# How high can a polymorph lie? Scaling of the amorphous limit in silicon

For a single element the convex hull at one pressure reduces to the lowest phase, so a polymorph's distance from the hull is its height above the ground state. This guide derives a ceiling on that height for phases formed from the amorphous or liquid state, then follows it through small and large temperature, margin, softness and pressure. At each **Predict**, cover the lines below and commit to an answer.

## 1. The ceiling

Conventions: $g$, $s$ and $e$ are the Gibbs energy, entropy and zero-temperature energy per atom, and $e$ includes zero-point energy. The pressure is zero until Section 7. Subscript c marks a crystal and am the amorphous branch. This branch is a glass of fixed structure up to a temperature $T_l$ and the liquid above it. The two have equal $g$ at $T_l$, and each obeys $dg/dT=-s$.

Let $\Delta g=g_c-g_{am}$. Then

$$\frac{d\Delta g}{dT}=s_{am}-s_c,\qquad \Delta g(T)=e_c-e_{am}+\int_0^T (s_{am}-s_c)\,dT'.$$

**Predict:** if $s_{am}\ge s_c$ at every temperature, where is $\Delta g$ lowest?

At $T=0$, because the integral is never negative. Hence

$$\Delta g(T)\ \ge\ e_c-e_{am}.$$

In a closed system at fixed temperature and pressure, with no work other than that of volume change, a spontaneous process cannot raise the Gibbs energy. A bulk polymorph with $e_c>e_{am}$ therefore cannot form from the amorphous branch at any temperature. A chain of steps at one temperature does not help, since no step may raise $g$. With $e_0$ the energy of the ground state, the ceiling is

$$e_c-e_0\ \le\ \ell,\qquad \ell=e_{am}-e_0 .$$

This is a necessary condition: a negative $\Delta g$ permits the transformation but does not fix its rate.

## 2. A model for silicon

Take diamond silicon as the ground state. The model places amorphous silicon at an assumed 0.15 eV per atom above it and a clathrate at an assumed 0.07 eV. Three hypothetical polymorphs, also with assumed heights, probe the regimes: P at 0.12 eV, Q at 0.149 eV and X at 0.2 eV.

**Predict:** which of the five crystals does the ceiling exclude?

Only X, which lies above the amorphous energy. For the others, define the margin $\delta=e_{am}-e_c$. It is 0.080 eV for the clathrate and 1.0 meV for Q.

To follow $\Delta g$ with temperature, give each solid harmonic Debye vibrations with fixed frequencies. A mode of frequency $\omega$ contributes $k_BT\ln[2\sinh(\hbar\omega/2k_BT)]$ to $g$. With $y=\hbar\omega/k_BT$, its entropy obeys

$$\frac{s}{k_B}=\frac y2\coth\frac y2-\ln\!\left(2\sinh\frac y2\right),\qquad \frac{1}{k_B}\frac{ds}{dy}=-\frac{y}{4\sinh^2(y/2)}<0 .$$

A softer mode thus has more entropy at the same temperature.

The Debye temperature of diamond silicon is $\theta=$ 645 K (compiled value, Råsander 2015). The model assigns it to all five crystals. The glass has Debye temperature $r\theta$, with an assumed $r=$ 0.95, and a temperature-independent configurational entropy $\sigma k_B$ per atom, with an assumed $\sigma=$ 0.2. The crystals have no configurational entropy.

## 3. Dimensional analysis

Written as energies, the quantities are $\Delta g$, $\delta$, $k_BT$, $k_B\theta$ and $k_Br\theta$; $\sigma$ is already a pure number.

**Predict:** how many dimensionless groups remain?

Five energies share one dimension and leave four ratios, so with $\sigma$ there are five groups. Choose $\Delta g/k_B\theta$, $\varepsilon=\delta/k_B\theta$, $\tau=T/\theta$, $r$ and $\sigma$. The Debye spectrum has three modes per atom, with weight $3u^2du$ at the fraction $u$ of the cutoff frequency. For the glass part of the branch this gives

$$\frac{\Delta g}{k_B\theta}=-\varepsilon+\Gamma(\tau),$$

$$\Gamma(\tau)=\sigma\tau-\frac98(1-r)+9\tau\int_0^1u^2\ln\frac{\sinh(u/2\tau)}{\sinh(ru/2\tau)}\,du .$$

The term with $9/8$ removes the zero-point energies, which $\varepsilon$ already contains.

The crossing temperature $T^*=\tau^*\theta$, where $\Delta g=0$, follows from $\Gamma(\tau^*)=\varepsilon$. For $\sigma>0$ and $r<1$, $\Gamma$ starts at zero and grows without bound. A positive margin therefore gives one crossing and a negative margin gives none. Below $T^*$ the polymorph may form from the amorphous branch; above $T^*$ it may not.

Differentiating $\Delta g(T^*)=0$ along a series of polymorphs with equal entropy gives a law for every regime:

$$\frac{dT^*}{d\delta}=\frac{1}{s_{am}-s_c}.$$

## 4. Small margin and large margin

### Cold regime, $\tau\ll r$

**Predict:** which contribution to $\Gamma$ dominates as $\tau\to0$, configuration or vibration?

Write $2\sinh(y/2)=e^{y/2}(1-e^{-y})$. The exponential prefactors cancel the zero-point term. In the rest, set $v=u/\tau$ and extend the upper limit to infinity:

$$9\tau^4\int_0^\infty v^2\ln(1-e^{-v})\,dv=-\frac{\pi^4}{5}\tau^4 .$$

The glass term is larger by $r^{-3}$ and enters with the opposite sign, so

$$\Gamma\simeq\sigma\tau+A\tau^4,\qquad A=\frac{\pi^4}{5}\left(r^{-3}-1\right).$$

Configuration wins. With $\tau_0=\varepsilon/\sigma$, the crossing and its leading correction are

$$\tau^*\simeq\tau_0\left(1-\frac{A\tau_0^3}{\sigma}\right).$$

For Q the first estimate is 58.0 K and the corrected one is 57.3 K. As the margin closes, the permitted temperature window shrinks linearly to zero.

If $\sigma=0$, the law changes to $\tau^*\simeq(\varepsilon/A)^{1/4}$. For $\sigma>0$ the two terms are equal at $\tau=(\sigma/A)^{1/3}$, so a quartic range within the cold regime requires $\sigma\ll A$.

### Warm regime, $\tau\gg1$

**Predict:** does $\Gamma$ become a line through the origin?

For small $y$, $\ln[\sinh(y/2)/(y/2)]\simeq y^2/24$. Insert this into the integral:

$$\Gamma\simeq L\tau-\frac98(1-r)+\frac{3(1-r^2)}{40\,\tau},\qquad L=\sigma+3\ln\frac1r .$$

The line has a negative intercept, the difference in zero-point energy. The crossing is

$$\tau^*\simeq\tau_\infty-\frac{3(1-r^2)}{40L\tau_\infty},\qquad \tau_\infty=\frac{\varepsilon+\frac98(1-r)}{L}.$$

For P this gives 1086 K at leading order and 1078 K after the correction.

### Where the regimes meet

**Predict:** does the meeting point of the two straight lines depend on $\sigma$?

Setting $\sigma\tau=L\tau-\frac98(1-r)$ cancels $\sigma$:

$$\tau_x=\frac{3}{8}\,\frac{1-r}{\ln(1/r)}\ \to\ \frac38\quad (r\to1).$$

In the model the crossover lies at 236 K. The corresponding margin, $\sigma k_B\theta\tau_x$, is 4.06 meV.

At the crossover $\Gamma$ is 1.25 times the value on the lines. The excess has a definite sign: the heat capacity of a mode, $k_By^2/[4\sinh^2(y/2)]$, falls with $y$, so the softer glass has the larger heat capacity and $\Gamma$ is convex. Its two asymptotes lie below it, and each straight-line estimate of $T^*$ is too high.

The equality $\sigma\tau=A\tau^4$ would occur at $\tau=$ 0.395, above $\tau_x=$ 0.366. With these parameters the quartic term does not overtake the linear one before the crossover to the warm regime.

## 5. When the branch becomes liquid

Let the glass turn into the liquid at an assumed $T_l=$ 1400 K, with an assumed entropy jump $\lambda k_B$ per atom, $\lambda=$ 3. The model keeps this excess over the continued glass constant, so for $T>T_l$

$$\Delta g=-\delta+k_B\theta\,\Gamma(T/\theta)+\lambda k_B(T-T_l).$$

**Predict:** does the liquid raise or lower a crossing that would have occurred above $T_l$?

It lowers the crossing, because the added term is positive. Using the warm form of $\Gamma$,

$$T^*\simeq T_0-\frac{3(1-r^2)\theta^2}{40(L+\lambda)T_0},\qquad T_0=\frac{\delta+\frac98(1-r)k_B\theta+\lambda k_BT_l}{(L+\lambda)k_B}.$$

The changeover occurs at the margin $\delta_l=k_B\theta\,\Gamma(T_l/\theta)$, which is 0.0398 eV. Larger margins cross in the liquid, smaller ones in the glass.

| Crystal | Height above diamond (eV) | $T^*$ (K) | Regime at the crossing |
|---|---|---|---|
| Diamond | 0 | 1782 | liquid |
| Clathrate | 0.07 | 1539 | liquid |
| P | 0.12 | 1078 | warm glass |
| Q | 0.149 | 57.3 | cold glass |
| X | 0.2 | none | excluded |

These temperatures belong to the model, since they rest on its assumed parameters.

**Predict:** in which regime does $T^*$ respond most strongly to an error in the computed energy?

In the cold glass, where the entropy difference is smallest. The slopes $dT^*/d\delta$ are 58.0 K per meV in the cold limit, 32.8 K per meV on the warm line, and 3.46 K per meV in the liquid.

For X, $\Delta g$ rises from 0.050 eV at 0 K to 0.0898 eV at $T_l$. Heating moves it further from reach.

The choice of branch matters. A liquid cooled below $T_l$ without becoming the glass lies above the glass by $\lambda k_B(T_l-T)$ in this model. The ceiling of Section 1 covers material on the lower branch. For the undercooled liquid at temperature $T$, the bound on $\Delta g$ must be reduced by this amount.

## 6. Softness: testing the entropy premise

So far the crystal has been stiffer than the glass. Now let a polymorph be softer, and let $r_s>1$ be the ratio of the glass Debye temperature to the polymorph's.

**Predict:** does any $r_s>1$ break the premise $s_{am}\ge s_c$?

No. On the glass part, the entropy difference starts at $\sigma k_B$. It falls steadily with temperature, because the softer crystal has the larger heat capacity, and approaches $L_sk_B$ with $L_s=\sigma-3\ln r_s$. The premise therefore holds at all temperatures when

$$r_s\le e^{\sigma/3}.$$

The threshold is 1.07. Its reciprocal, 0.936, marks another crossover: for a glass softer than the crystal, the configurational and high-temperature vibrational parts of $L$ are equal at $r=e^{-\sigma/3}$. The value $r=$ 0.95 lies on the configurational side.

Beyond the threshold the ceiling moves up by a bounded amount. For $T\le T_l$ the entropy difference is at least $L_sk_B$, so

$$\Delta g(T)\ge e_c-e_{am}-|L_s|k_BT_l .$$

If $L_s+\lambda>0$, $\Delta g$ rises above $T_l$ and the same bound holds there. For an assumed $r_s=$ 1.2, the ceiling can rise by at most 0.0419 eV, to 0.192 eV above diamond. A polymorph at the height of X stays excluded even with this softness.

**Predict:** does the zero-point energy enlarge or reduce the rise?

It reduces it. The warm expansion at $T_l$ gives

$$\text{rise}\simeq|L_s|k_BT_l-\frac98k_B\theta_{am}\left(1-\frac1{r_s}\right),\qquad \theta_{am}=r\theta,$$

which is 0.0320 eV.

## 7. Pressure

At pressure $p$ the argument of Section 1 holds with the zero-temperature enthalpy $h$ in place of $e$. Assume atomic volumes at $p=0$ of 20 Å$^3$ for diamond, 20.4 Å$^3$ for the glass and 23 Å$^3$ for the clathrate.

**Predict:** does compression help the clathrate or hurt it?

It hurts, because the clathrate is the most voluminous phase. Let each volume follow $v(p)=v(0)(1-p/B)$ for $0\le p<B$, with one assumed common bulk modulus $B$. Integrating $dh=v\,dp$ at 0 K gives, with $w=v_{cl}(0)-v_{am}(0)$,

$$\delta(p)=\delta(0)-pw\left(1-\frac{p}{2B}\right).$$

The natural pressure scale is $p_0=\delta(0)/w$. For $p_0\ll B$ the margin vanishes at

$$p^*\simeq p_0\left(1+\frac{p_0}{2B}\right).$$

Take $B=(C_{11}+2C_{12})/3$ from the cubic elastic constants of diamond silicon, 165.64 and 63.94 GPa (compiled values, Oses 2018). Then $B=$ 97.8 GPa, $p_0=$ 4.93 GPa and $p^*=$ 5.05 GPa.

**Predict:** has the ceiling above diamond come down at $p^*$?

No, it has risen. The glass is more voluminous than diamond, so $\ell$ grows from 0.15 eV to 0.162 eV. The clathrate's enthalpy has risen faster and reached the ceiling from below. Between $p^*$ and $B$, with the entropy premise still in force, the clathrate cannot form from the amorphous branch at any temperature.

## 8. The map in one view

At zero pressure, for crystals that share the Debye temperature $\theta$, the model divides polymorph heights into three bands:

- **Up to 0.110 eV:** formation is permitted from the glass throughout its range and from the liquid up to $T^*$.
- **From there to 0.15 eV:** formation is permitted from the glass below $T^*$, and this window closes as the height approaches the ceiling.
- **Above 0.15 eV:** formation from the amorphous branch is excluded at every temperature.

The greatest height permitted at each temperature is compared here with the ceiling $\ell=$ 0.15 eV, at zero pressure and for $\theta=$ 645 K, $r=$ 0.95, $\sigma=$ 0.2, $\lambda=$ 3 and $T_l=$ 1400 K. The permitted height lies close to the ceiling only in the cold and falls further below it on heating. At $T_l$ it meets the lower band edge, 0.110 eV, and from there it drops much more steeply in the liquid.

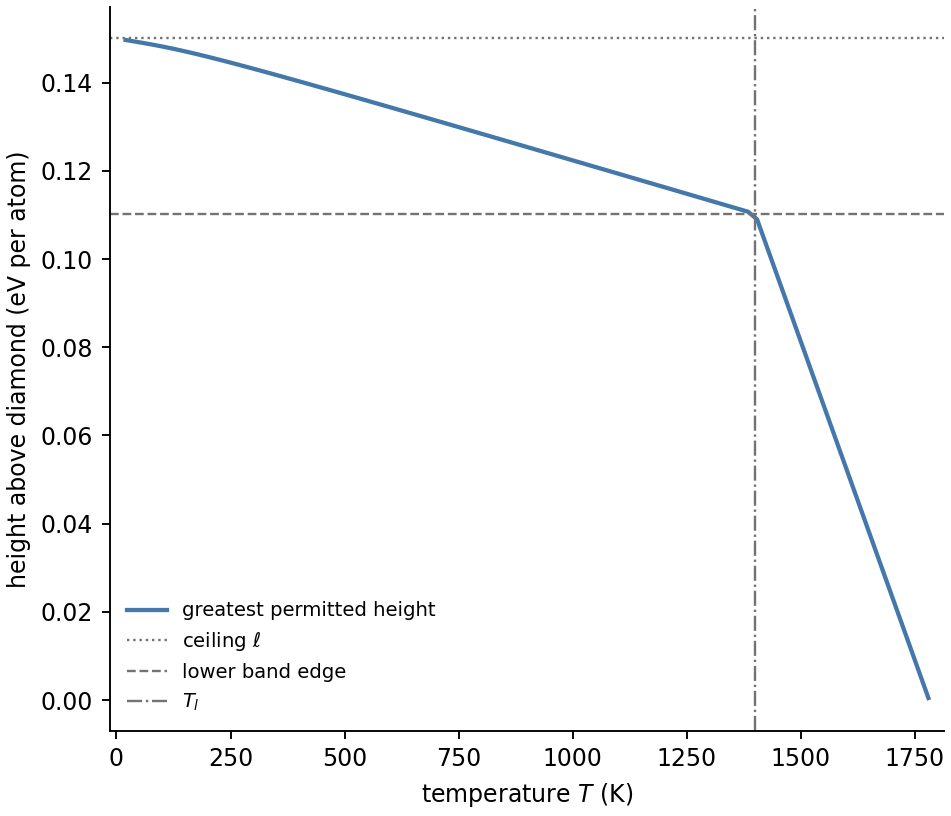

